\section*{The nodal theorem without a real Hamiltonian: a donor pair in a magnetic field}

The nodal theorem puts the singlet of two electrons below every triplet. Its premises are that the Hamiltonian is real, free of spin, symmetric under exchange and built from the ordinary kinetic energy and a local potential, and that the ground state is bound. I drop the first premise by applying a uniform magnetic field to a pair of donors. I want the first correction to the singlet--triplet splitting, the field at which the order of the levels is lost, and the size of both in a model of CdTe.

\subsection*{Model and conventions}

I take one isotropic parabolic conduction valley of mass $m^*$, a medium of static relative permittivity $\varepsilon$, and two fixed point donors of charge $+e$. The electron has charge $-e$. My units of length, energy and magnetic field are
\begin{equation}\label{units}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad
E^*=\frac{\hbar^2}{m^*a^2},\qquad
B^*=\frac{\hbar}{ea^2}.
\end{equation}
The donors sit on the $x$ axis at $x=\pm d$, a distance $R=2d$ apart. The field $b=B/B^*$ points along $z$, perpendicular to the pair axis, and I use the gauge $\mathbf A=\tfrac b2(-y,x,0)$. With the six-dimensional gradient $\nabla=(\nabla_1,\nabla_2)$ and $\mathcal A=(\mathbf A(\mathbf r_1),\mathbf A(\mathbf r_2))$, the Hamiltonian is
\begin{equation}\label{ham}
H=-\tfrac12D^2+V,\qquad D=\nabla+i\mathcal A,
\end{equation}
\begin{equation}
V=-\sum_{i=1,2}\Big(\frac1{r_{i-}}+\frac1{r_{i+}}\Big)+\frac1{r_{12}}+\frac1R ,
\end{equation}
where $r_{i\pm}$ is the distance of electron $i$ from the donor at $\pm d$. I add the Zeeman term at the end, so that until then reality is the one premise removed.

$H$ commutes with the exchange $P$ of the two positions. By the Pauli principle a symmetric space function belongs to the singlet and an antisymmetric one to the triplet. I call the lowest energies in the two classes $E_S$ and $E_T$ and define
\begin{equation}
\Delta=E_T-E_S .
\end{equation}
The theorem says that $\Delta>0$ at $b=0$.

\subsection*{Where reality enters}

The ground state minimises $\mathcal E[\psi]=\int(\tfrac12|D\psi|^2+V|\psi|^2)$ over all normalised space functions, of any symmetry. I write $\psi=|\psi|e^{i\theta}$, so that
\begin{equation}
|D\psi|^2=(\nabla|\psi|)^2+|\psi|^2(\nabla\theta+\mathcal A)^2 .
\end{equation}
A local potential has the same mean value in $\psi$ and in $|\psi|$. Hence
\begin{equation}\label{modulus}
\mathcal E[\psi]-\mathcal E[|\psi|]=\tfrac12\int|\psi|^2\big[(\nabla\theta)^2+2\mathcal A\cdot\nabla\theta\big].
\end{equation}

At $b=0$ the right side cannot be negative. Let the ground state be bound, by which I mean that the bottom of the spectrum is an isolated eigenvalue. If $\psi$ is a ground state, then $|\psi|$ is one too, and is therefore a non-negative solution of the Schr\"odinger equation. Harnack's inequality, which holds for Coulomb potentials on the connected configuration space, makes it strictly positive. Equation \eqref{modulus} then forces $\theta$ to be constant. Two positive functions cannot be orthogonal, so the level is non-degenerate. Since $P|\psi|$ is again a positive normalised ground state, it equals $|\psi|$. The ground state is thus symmetric, every antisymmetric function is orthogonal to it, and $\Delta>0$.

Reality entered at one step, the sign of \eqref{modulus}. For $b\ne0$ the term $2\mathcal A\cdot\nabla\theta$ is linear in the phase and can have either sign, so taking the modulus can raise the energy. No change of gauge removes $\mathcal A$, because its curl does not vanish.

Complex conjugation turns $H(b)$ into $H(-b)$ and commutes with $P$. Both $E_S$ and $E_T$ are therefore even in $b$, and for non-degenerate space functions the expansion of $\Delta$ has no term below $b^2$. To find that term I need the wave function in the region where the electrons change places.

\subsection*{The wave function between the donors}

I work in the limit
\begin{equation}\label{limit}
R\to\infty\quad\text{with}\quad \eta=b^2R^3\ \text{fixed},
\end{equation}
and keep the leading term in $R^{-1/2}$. In this limit $b$ is of order $R^{-3/2}$. The lowest symmetric and antisymmetric eigenfunctions, $\Psi_S$ and $\Psi_T$, go over into combinations of two neutral donors in their ground states. I normalise them and choose their relative phase so that
\begin{equation}
\Phi=\frac{\Psi_S+\Psi_T}{\sqrt2}
\end{equation}
has electron 1 on the left donor and electron 2 on the right one. Its partner is $\Phi'=P\Phi=(\Psi_S-\Psi_T)/\sqrt2$. In the half space $x_1<x_2$, the function $\Phi$ obeys the Schr\"odinger equation with the mean energy $E=(E_S+E_T)/2$, up to the exponentially small term $\Delta\Phi'/2$. There I write
\begin{equation}\label{ansatz}
\Phi=\phi_-(\mathbf r_1)\,\phi_+(\mathbf r_2)\,\chi(\mathbf r_1,\mathbf r_2),
\end{equation}
where $\phi_\pm$ are the ground states of the isolated donors in the field and $\chi$ carries the correlation.

\paragraph{One donor.} Moving the origin of the gauge to a donor produces a phase:
\begin{equation}\label{orbital}
\phi_\pm(\mathbf r)=e^{\mp ibdy/2}\,f(x\mp d,y,z).
\end{equation}
The function $f(X,y,z)$ is real and has zero angular momentum about the field direction. With $r^2=X^2+y^2+z^2$ and $r_\perp^2=X^2+y^2$ it obeys
\begin{equation}
\Big(-\tfrac12\nabla^2-\frac1r+\frac{b^2r_\perp^2}{8}\Big)f=E_df .
\end{equation}
I put $f=\pi^{-1/2}\exp(-r-b^2h)$, which is normalised up to a term of order $b^2$. At order $b^2$ the energy is $E_d=-\tfrac12+b^2/4$, and $h$ satisfies
\begin{equation}
\partial_rh-\tfrac12\nabla^2h=\frac{r_\perp^2}{8}-\frac14,\qquad
h=\frac{r\,r_\perp^2}{24}+\frac{r_\perp^2}{16}+\frac{r^2}{24},
\end{equation}
as substitution confirms.

For a point between the donors, at position $x$ and transverse displacement $\boldsymbol\rho=(y,z)$, the sum of the distances to the two donors is
\begin{equation}\label{tube}
r_-+r_+\simeq R+\frac{\rho^2}{2s},\qquad s=\frac R4(1-u^2),\qquad u=\frac{|x|}{d}.
\end{equation}
The product $|\phi_-\phi_+|$ is thus confined to a tube of length $R$ and width of order $\sqrt R$. Inside this tube
\begin{equation}\label{tail}
f\simeq\pi^{-1/2}\exp\Big(-r-\frac{b^2|X|^3}{24}\Big).
\end{equation}
The other parts of $b^2h$ are of order $b^2R^2$, that is $1/R$. The term $b^4(\nabla h)^2/2$ omitted from the equation for $h$ is of order $R^{-2}$, and over the length of the tube it adds another term of order $1/R$ to the exponent.

\paragraph{The correlation factor.} The part of $V$ that the two orbitals leave out is
\begin{equation}
W=\frac1{r_{12}}+\frac1R-\frac1{r_{1+}}-\frac1{r_{2-}} .
\end{equation}
With each electron on its own donor, $W$ is a dipole--dipole energy of order $R^{-3}$, so I set $E=2E_d$. Inserting \eqref{ansatz} into the Schr\"odinger equation gives
\begin{equation}\label{full}
-\tfrac12\nabla^2\chi-\frac{D_1\phi_-}{\phi_-}\cdot\nabla_1\chi-\frac{D_2\phi_+}{\phi_+}\cdot\nabla_2\chi+W\chi=0 ,
\end{equation}
where $D_i=\nabla_i+i\mathbf A(\mathbf r_i)$. In the tube the two logarithmic derivatives are $-\hat{\mathbf x}$ and $+\hat{\mathbf x}$ at leading order. I drop their remainders and the Laplacian, and check the order of these terms on the solution. What is left is
\begin{equation}\label{transport}
\Big(\frac{\partial}{\partial x_1}-\frac{\partial}{\partial x_2}\Big)\ln\chi=-W .
\end{equation}
On the axis $W$ vanishes when either electron is at its own donor, and there the boundary condition is $\chi=1$.

I need $\chi$ on the plane $x_1=x_2=x$. For $x\ge0$ I follow the characteristic $x_1=x-t$, $x_2=x+t$ from $t=0$ to $t=d-x$, where electron 2 reaches its donor. With $\rho_{12}=|\boldsymbol\rho_1-\boldsymbol\rho_2|$,
\begin{equation}
\ln\chi=-\int_0^{d-x}\Big[\frac1{\sqrt{4t^2+\rho_{12}^2}}+\frac1{2d}-\frac1{d-x+t}-\frac1{d+x+t}\Big]dt .
\end{equation}
For $\rho_{12}\ll d-x$ the four fractions integrate to $\tfrac12\ln[4(d-x)/\rho_{12}]$, $(d-x)/2d$, $\ln2$ and $\ln[2d/(d+x)]$. The case $x<0$ follows by reflection, and together they give
\begin{equation}\label{chi}
\chi^2=\frac{8\rho_{12}}{R}\,\frac{e^{u-1}}{(1-u)(1+u)^2}.
\end{equation}
The factor $\rho_{12}$ comes from the repulsion: it gives more weight to configurations in which the electrons pass each other at a distance.

Now I check the dropped terms of \eqref{full}. The function $\ln\chi$ varies fastest in the stretch $|x_1-x_2|\lesssim\sqrt R$, where its gradient is of order $R^{-1/2}$ and its second derivatives are of order $1/R$. The gradient is multiplied by the transverse part of $\nabla f/f$, of order $R^{-1/2}$, and by the vector potential, of order
\begin{equation}\label{bd}
bd=\tfrac12\sqrt{\eta/R}.
\end{equation}
Each dropped term is therefore of order $1/R$ over a length $\sqrt R$ and changes $\ln\chi$ by an amount of order $R^{-1/2}$. At leading order $\chi$ does not depend on the field.

\subsection*{The splitting as a surface integral}

I multiply the equation for $\Psi_T$ by $\Psi_S^*$, subtract the conjugate equation for $\Psi_S$ multiplied by $\Psi_T$, and integrate over the half space $x_1<x_2$. Green's theorem gives
\begin{equation}\label{green}
\Delta\int_{x_1<x_2}\Psi_S^*\Psi_T=-\tfrac12\int_{x_1=x_2}\mathbf n\cdot\big[\Psi_S^*D\Psi_T-(D\Psi_S)^*\Psi_T\big]\,d\Sigma ,
\end{equation}
with outward normal $\mathbf n=(\hat{\mathbf x}_1-\hat{\mathbf x}_2)/\sqrt2$ and surface element $d\Sigma=\sqrt2\,dx\,d^2\rho_1\,d^2\rho_2$. The integral on the left is $\tfrac12$ up to exponentially small terms, because $\Phi$ lies inside the half space and $\Phi'$ outside it.

From \eqref{ansatz} and \eqref{tail}, at leading order, $\mathbf n\cdot D\Phi=-\sqrt2\,\Phi$ and $\mathbf n\cdot D\Phi'=\sqrt2\,\Phi'$. The normal component of the bracket in \eqref{green} is then $-\sqrt2(|\Psi_S|^2-|\Psi_T|^2)$, which equals $-2\sqrt2\,\mathrm{Re}\,\Phi^*\Phi'$. So
\begin{equation}\label{surface}
\Delta=4\,\mathrm{Re}\int dx\,d^2\rho_1\,d^2\rho_2\;\Phi^*\Phi'\Big|_{x_1=x_2=x}.
\end{equation}
Beyond the donors $r_-+r_+\ge2|x|$ cuts the integrand off within a length of order one, so at leading order $x$ runs from $-d$ to $d$.

On the plane, $\chi$ is the same in $\Phi$ and $\Phi'$. The four tails \eqref{tail} contribute the field-dependent exponent
\begin{equation}
-\frac{b^2}{12}\big[(d+x)^3+(d-x)^3\big]=-\frac{\eta}{48}(1+3u^2).
\end{equation}
Collecting these, the phases of \eqref{orbital} and the Gaussian of \eqref{tube}, I have
\begin{equation}\label{integrand}
\Phi^*\Phi'=\frac{e^{-2R}}{\pi^2}\,\chi^2\,
e^{-(\rho_1^2+\rho_2^2)/2s}\;e^{-\eta(1+3u^2)/48}\;e^{-ik(y_1-y_2)},
\qquad k=\frac{bR}{2}.
\end{equation}
At $b=0$ this is positive, in agreement with the theorem. In the field the last factor spoils the positivity. Its phase is, up to sign, the magnetic flux through the quadrilateral with corners at the left donor, electron 1, the right donor and electron 2, whose projected area is $R|y_1-y_2|/2$. For a width of order $\sqrt R$ this flux is of order $bR^{3/2}=\sqrt\eta$, which is why I hold $\eta$ fixed in \eqref{limit}.

\subsection*{The first correction}

I do the transverse integrals in the mean and relative coordinates of the two electrons. The mean coordinate gives $\pi s$, and the angle of the relative coordinate gives $2\pi$ times the Bessel function $J_0(k\rho_{12})$. With the factor $\rho_{12}$ from \eqref{chi}, integrating the Bessel series term by term yields
\begin{equation}\label{transverse}
2\pi^2s\int_0^\infty\rho^2e^{-\rho^2/4s}J_0(k\rho)\,d\rho
=4(\pi s)^{5/2}\,M\big(\tfrac32,1,-\zeta\big),
\end{equation}
where $M={}_1F_1$ is Kummer's function and
\begin{equation}
\zeta=k^2s=\frac{\eta}{16}(1-u^2).
\end{equation}
Kummer's transformation reads $M(\tfrac32,1,-\zeta)=e^{-\zeta}M(-\tfrac12,1,\zeta)$. Its exponential combines with that of the tails, and the position drops out:
\begin{equation}
\frac{\eta}{48}(1+3u^2)+\frac{\eta}{16}(1-u^2)=\frac{\eta}{12}.
\end{equation}

The remaining integral over $x$ carries the positive weight
\begin{equation}
w(u)=e^{u-1}(1-u)^{3/2}(1+u)^{1/2},\qquad 0\le u\le1 ,
\end{equation}
and I write $\langle\cdots\rangle$ for the normalised average with this weight. At zero field \eqref{surface} gives
\begin{equation}\label{zero}
\Delta_0=C\,R^{5/2}e^{-2R},\qquad C=4\sqrt\pi\int_0^1w\,du=1.637,
\end{equation}
and in the field
\begin{equation}\label{result}
\frac{\Delta}{\Delta_0}=e^{-\eta/12}\,G(\eta),\qquad
G(\eta)=\Big\langle M\Big(-\tfrac12,1,\frac{\eta(1-u^2)}{16}\Big)\Big\rangle .
\end{equation}
The series of the Kummer function is
\begin{equation}\label{series}
M\big(-\tfrac12,1,\zeta\big)=1-\sum_{n=1}^\infty\frac{\Gamma(n-\tfrac12)}{2\sqrt\pi\,(n!)^2}\,\zeta^n
=1-\frac\zeta2-\frac{\zeta^2}{16}-\cdots .
\end{equation}
Expanding \eqref{result} to first order in $\eta$, I obtain the correction I was after:
\begin{equation}\label{first}
\frac{\Delta-\Delta_0}{\Delta_0}=-\kappa\,b^2R^3+O(\eta^2),\qquad
\kappa=\frac1{12}+\frac{\langle1-u^2\rangle}{32}.
\end{equation}
Quadrature gives $\langle1-u^2\rangle=0.821$ and $\kappa=0.109$. The field lowers the triplet relative to the singlet, by a fraction of the splitting that grows as the cube of the distance. Equations \eqref{zero} and \eqref{result} rest on the Hamiltonian \eqref{ham}, a field perpendicular to the pair axis and the limit \eqref{limit}; equation \eqref{first} needs $\eta\ll1$ in addition.

The two parts of $\kappa$ have different origins. If I remove the factor $\rho_{12}$ from \eqref{chi}, the transverse integral becomes proportional to $e^{-\zeta}$ and the ratio \eqref{result} becomes $e^{-\eta/12}$, which is positive at every field. The part $1/12$ thus describes the reduced tunnelling of two electrons that ignore each other's transverse position. The second part, 23.5 per cent of $\kappa$, arises because the repulsion keeps the electrons apart and so enlarges the enclosed flux.

\subsection*{The order of the levels is lost}

Every term of \eqref{series} after the first is negative for $\zeta>0$. Hence $G$ decreases strictly from $G(0)=1$ and obeys
\begin{equation}
G(\eta)\le1-\frac{\langle1-u^2\rangle}{32}\,\eta .
\end{equation}
It therefore has one positive zero $\eta_c$, which lies below $32/\langle1-u^2\rangle=39.0$. Solving $G=0$ numerically, I find
\begin{equation}\label{cross}
\eta_c=30.3,\qquad b_c=\sqrt{\eta_c}\,R^{-3/2}.
\end{equation}
For $\eta>\eta_c$ the splitting is negative and the triplet lies lowest, although the Hamiltonian is still free of spin, local and symmetric under exchange. The premise of reality therefore cannot be omitted from the theorem. Since $b_c\to0$ as $R\to\infty$, there is also no field strength below which the singlet lies lowest at all separations.

The parameter $\eta$ alone fixes the ratio $\Delta/\Delta_0$ in the limit \eqref{limit}, and the figure plots \eqref{result} against it, together with the ratio $e^{-\eta/12}$ obtained without the factor $\rho_{12}$. That exponential stays positive, whereas the full result falls faster and passes through zero at $\eta_c=30.3$. Beyond the crossing the triplet lies lower by only a small fraction of $\Delta_0$, because the field has already suppressed most of the tunnelling.

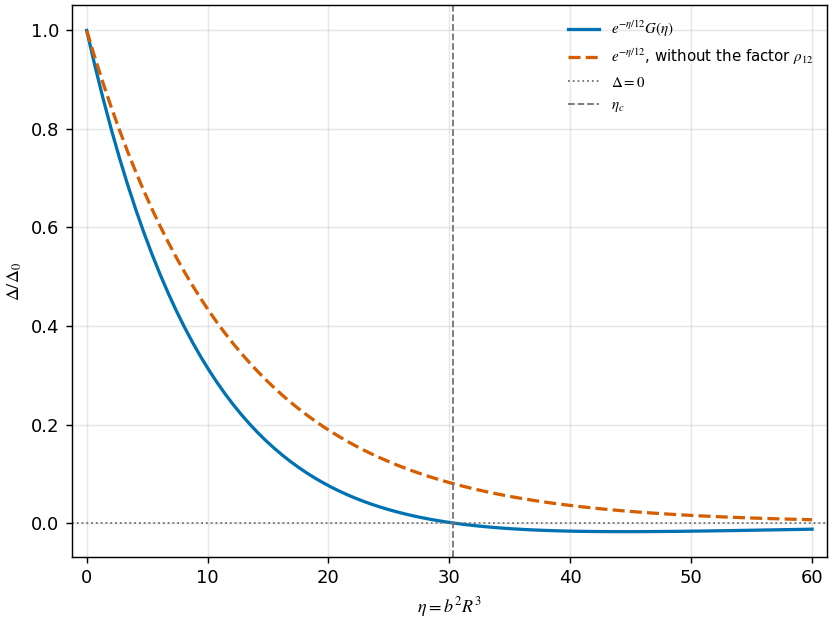

\subsection*{Size for a model of CdTe}

With the distance $L=Ra$ in ordinary units, \eqref{first} and \eqref{cross} read
\begin{equation}\label{si}
\frac{\Delta-\Delta_0}{\Delta_0}\simeq-\kappa\,aL^3\Big(\frac{eB}{\hbar}\Big)^2,\qquad
B_c=\frac\hbar e\sqrt{\frac{\eta_c}{aL^3}} .
\end{equation}
At given $L$ and $B$, the material enters the relative correction through the single length $a$.

For the permittivity I take the compiled static value for CdTe at room temperature, $\varepsilon=10.2$ (Rakita 2019). For the mass I assume $m^*=0.1\,m_e$, so the numbers below belong to this model. Equation \eqref{units} gives $a=5.40$ nm, $E^*=26.2$ meV and $B^*=22.6$ T. The table evaluates the leading-order formulas for three distances, with $\eta$ and the two relative changes taken at $B=1$ T.

\begin{center}
\begin{tabular}{lccc}
\hline
$R=L/a$ & 6 & 8 & 10 \\
\hline
$L$ (nm) & 32.4 & 43.2 & 54.0 \\
$\Delta_0$ ($\mu$eV) & 23.2 & 0.872 & 0.0279 \\
$\eta$ & 0.423 & 1.00 & 1.96 \\
first correction $-\kappa\eta$ (per cent) & $-4.61$ & $-10.9$ & $-21.4$ \\
$\Delta/\Delta_0-1$ from \eqref{result} (per cent) & $-4.52$ & $-10.4$ & $-19.4$ \\
$B_c$ (T) & 8.5 & 5.5 & 3.9 \\
\hline
\end{tabular}
\end{center}

For the middle distance the first correction takes about a tenth off the splitting, namely 0.095 $\mu$eV out of 0.87 $\mu$eV. The diamagnetic shift common to both levels, $2(E_d+\tfrac12)=b^2/2$ in units of $E^*$, is 25.6 $\mu$eV at the same field. It is larger than the splitting itself and cancels in $\Delta$.

The terms dropped from \eqref{full} are of order $R^{-1/2}$ and $bd$. For the middle distance $R^{-1/2}=0.35$, and \eqref{bd} gives $bd=0.18$ at 1 T and $bd=0.97$ at $B_c$. At the crossing $bd$ exceeds $\tfrac12$ for all three distances, so the last row of the table is an extrapolation of the large-$R$ law \eqref{cross}.

Finally I add the Zeeman term $g\mu_BBS_z$, with total spin component $S_z$ in units of $\hbar$ and the same $g$ for both electrons. This removes a second premise, independence of spin. The term commutes with $H$ and vanishes on the singlet and on the triplet component with $S_z=0$, so $\Delta$ remains the distance between those two levels. The lowest triplet component lies at $\Delta-|g|\mu_BB$ relative to the singlet. Because \eqref{result} gives $\Delta\le\Delta_0$, that component is below the singlet for every $B>\Delta_0/(|g|\mu_B)$. With an assumed $|g|=1.5$ this field is 0.010 T for the middle distance, less than a hundredth of $B_c$. In this model the Zeeman term is thus the first to take the ground state away from the singlet, while the orbital effect of the field governs the gap between the singlet and the $S_z=0$ triplet, which it reduces according to \eqref{first} and reverses at $\eta_c$.